# Margin comments: a deep resist trench filters the nonuniformity at its mouth

**Beside "consider a deep cavity".** Take a nickel trench of width $w$ = 50 µm and depth $L$ = 25 µm, long enough to be treated in two dimensions. The floor is $z=0$, the mouth plane is $z=L$, and the resist walls are $x=0$ and $x=w$. Nickel ions move by steady diffusion with constant coefficient $D$, without convection, migration or reaction in the liquid, and $L$ is held fixed. Their concentration $C$ then obeys

$$\frac{\partial^2 C}{\partial x^2}+\frac{\partial^2 C}{\partial z^2}=0 .$$

The inert walls impose $\partial C/\partial x=0$, and the fully depleted floor imposes $C=0$.

**Beside "a perturbation at the mouth".** Two modes suffice, one uniform and one cosine:

$$C(x,L)=C_0\,[1+\varepsilon\cos qx],\qquad q=\frac{2\pi}{w}.$$

The relative amplitude is assumed to be $\varepsilon$ = 10 %. The cosine has zero slope at both walls and is symmetric about the midplane $x=w/2$.

**Beside "the solution is readily found".** Insert $\varepsilon C_0\cos(qx)\,g(z)$ into Laplace's equation. This gives $g''=q^2g$ with $g(0)=0$ and $g(L)=1$, so $g=\sinh(qz)/\sinh(qL)$. The uniform mode gives $z/L$. Together,

$$C=C_0\left[\frac{z}{L}+\varepsilon\cos(qx)\,\frac{\sinh qz}{\sinh qL}\right].$$

The solution is unique. The difference $d$ of two solutions vanishes at floor and mouth and has zero normal slope at the walls, so Green's identity gives $\int|\nabla d|^2\,dx\,dz=0$, and hence $d=0$.

**Beside "multiplied by $q/\sinh(qL)$".** The flux towards the floor is

$$J(x)=D\left.\frac{\partial C}{\partial z}\right|_{z=0}=\frac{DC_0}{L}\,[1+\varepsilon\,T(qL)\cos qx],\qquad T(y)=\frac{y}{\sinh y}.$$

A concentration amplitude at the mouth is therefore multiplied by $Dq/\sinh(qL)$ to give a flux amplitude at the floor. The dimensionless $T$ connects the two *relative* amplitudes.

**Beside the missing numbers.** Here $qL$ = 3.14 and $T$ = 0.272, so the 10 % variation at the mouth becomes 2.72 % at the floor. Assume also $D$ = 5 × 10⁻¹⁰ m²/s and $C_0$ = 100 mol/m³, and let each arriving ion be reduced to metal by two electrons. With $F$ the Faraday constant, the model's current density has these magnitudes:

- mean, $2FDC_0/L$: 385.9 A/m²
- at the walls: 396.4 A/m²
- at the midplane: 375.4 A/m²

**Beside "decays exponentially".** Rewriting the hyperbolic sine gives

$$T(y)=\frac{2y\,e^{-y}}{1-e^{-2y}} .$$

For large $qL$ the flux amplitude per unit mouth concentration approaches $2Dq\,e^{-qL}$, which for this mode decays as $e^{-2\pi L/w}$. The relative amplitude carries an extra factor $L$, because the mean flux falls as $1/L$. In this trench the bare exponential is 0.0432, smaller than $T$ by a factor of 6.29. 

**Beside "nonuniformity at the mouth".** The word may mean concentration or flux. If the mouth *flux* is prescribed instead, differentiating $\sinh qz$ at both planes gives the floor-to-mouth ratio of flux amplitudes:

$$\frac{q\cosh 0}{q\cosh qL}=\frac{1}{\cosh qL}.$$

The mean flux is the same at both planes, so this ratio also holds for relative amplitudes. Its value here is 0.0863. The exponent is unchanged, but the prefactor differs.

The plot below compares the two ratios with the bare exponential as the depth $L$ varies, for the symmetric mode $q=2\pi/w$ at a fixed width of 50 µm. Both ratios start near one in a shallow trench and lie above $e^{-qL}$ throughout. In a deep trench the flux ratio runs parallel to the exponential on the logarithmic scale, while $T$ falls more slowly because of its extra factor $L$.

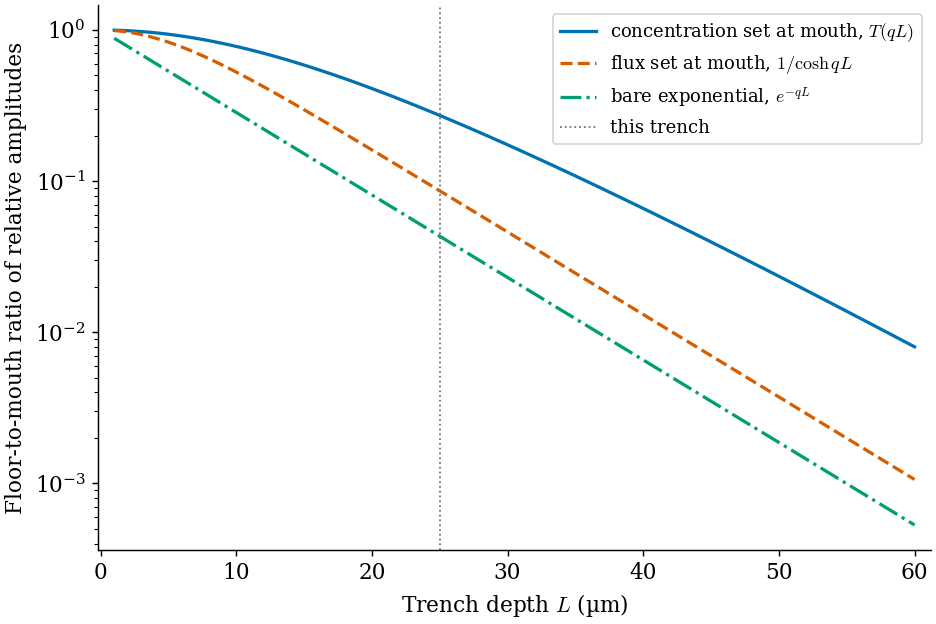

**Beside "the slowest symmetric disturbance".** A general mouth profile is a sum of modes $\cos(n\pi x/w)$. By linearity, each relative amplitude is multiplied by its own $T(n\pi L/w)$, so the two-mode model reproduces the general statement exactly for $n=2$. Moreover,

$$T'(y)=\frac{\sinh y-y\cosh y}{\sinh^2y}<0\qquad(y>0),$$

since the numerator vanishes at $y=0$ and has derivative $-y\sinh y$. The smallest nonzero wavenumber is therefore damped least. Symmetry about the midplane requires even $n$, hence $q=2\pi/w$. Without this symmetry $n=1$ is allowed, and that mode is damped less than $n=2$.

| Trench mode | $qL$ | $T(qL)$ | $2qL\,e^{-qL}$ |
|---|---:|---:|---:|
| $n=1$, lopsided | 1.57 | 0.683 | 0.653 |
| $n=2$, symmetric | 3.14 | 0.272 | 0.272 |
| $n=4$, symmetric | 6.28 | 0.0235 | 0.0235 |

**Beside "similarly for a round hole".** In a hole of radius $a$, the axisymmetric modes are $J_0(kr)\sinh(kz)$, where $J_0$ and $J_1$ are Bessel functions. Zero radial slope at the wall requires $J_1(ka)=0$. The first positive root is $ka$ = 3.83, so the slowest axisymmetric disturbance has the exponential factor $e^{-kL}$ with this $k$. For $a$ = 25 µm and the same depth, $T(kL)$ = 0.166.

**Beside "or a floor at uniform potential".** Let the solution have uniform conductivity $\kappa$ and potential $\phi$, with $\phi=\phi_0$ along the floor. Replace $C$ by $\phi-\phi_0$ and $D$ by $\kappa$. The equation and boundary conditions keep their form, so a mouth potential amplitude is multiplied by $\kappa q/\sinh(qL)$ to give the current-density amplitude at the floor.